# Forward or reversed?

An electron in bulk GaAs emits one optical phonon of 36 meV. Conservation of energy and wavevector, worked out for a parabolic band with sharp energies, limits the phonon wavevector $q$. The four black dots in panel (c) mark these limits for two electron energies. At every dot $\cos\theta=1$, where $\theta$ is the angle between the phonon and the electron's original direction: the phonon leaves straight ahead.

The electron itself either continues forward, more slowly, or is thrown into reverse. **Which dots belong to which outcome?** Decide from the way the two branches of the black curve lean.

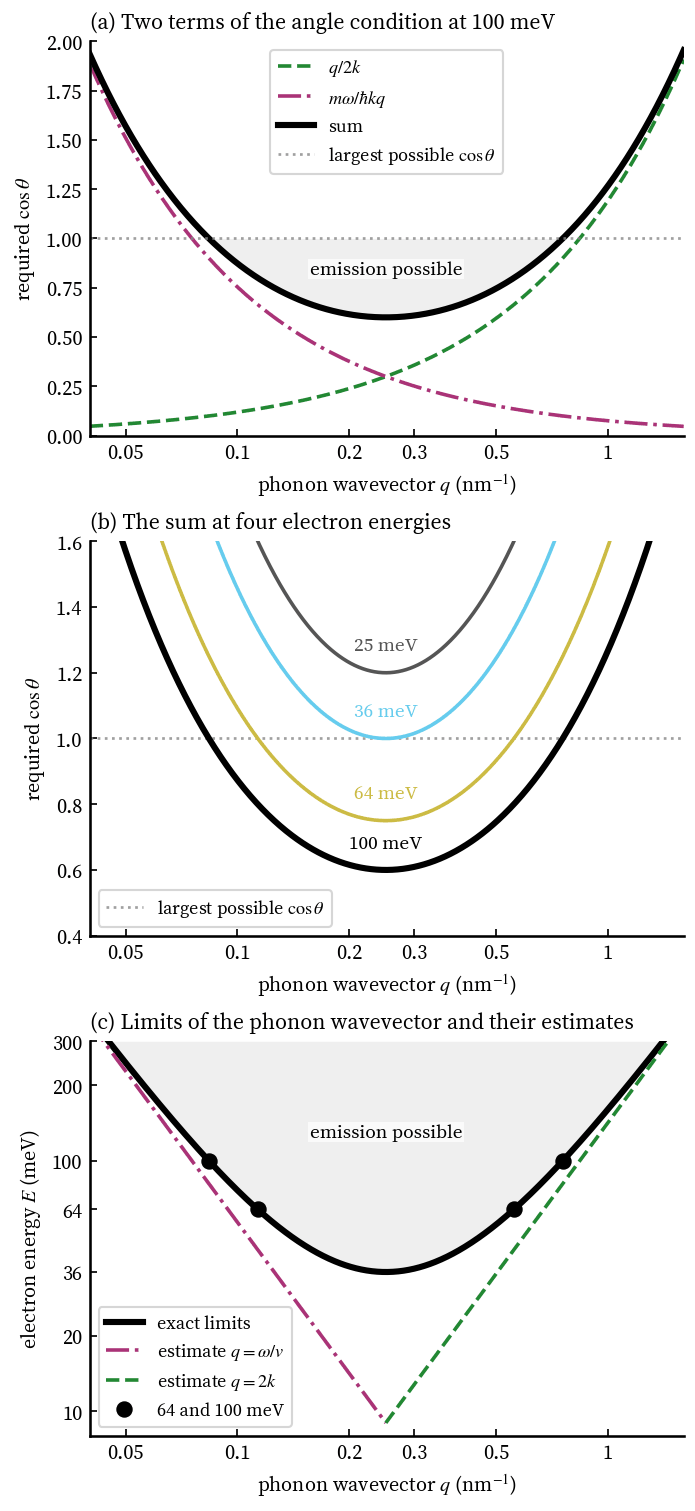

**Line of reasoning**

Let the electron's wavevector have magnitude $k$ before the emission and $k'$ after it.

1. A reversed electron needs $q=k+k'$. Both terms grow with energy, so this branch must lean towards larger $q$ as it climbs. The two right-hand dots are the reversals.

2. An electron that continues forward needs $q=k-k'$. The faster it moves, the smaller the change of wavevector that costs it 36 meV. This branch leans towards smaller $q$: the two left-hand dots.

3. The branches are mirror images on the logarithmic axis. The reason is the product of the limits,
$$(k-k')(k+k')=k^2-k'^2.$$
In a parabolic band this difference is proportional to the energy lost, which is the same for every electron. The product is therefore fixed, and it equals the square of $q$ at the bottom of the curve.

**A new case**

Another electron is reversed at its upper limit, $q=1.0\ \mathrm{nm^{-1}}$. Find its lower limit and its energy, using the bottom of the curve and the pair of dots at 100 meV.

*Answer.* Square the $q$ you read at the bottom and divide by 1.0: the lower limit is about $0.06\ \mathrm{nm^{-1}}$. The two limits add up to $2k$, and energy grows as $k^2$. Comparing this sum with that of the 100 meV dots gives about 160 meV, which the black curve confirms above $q=1$.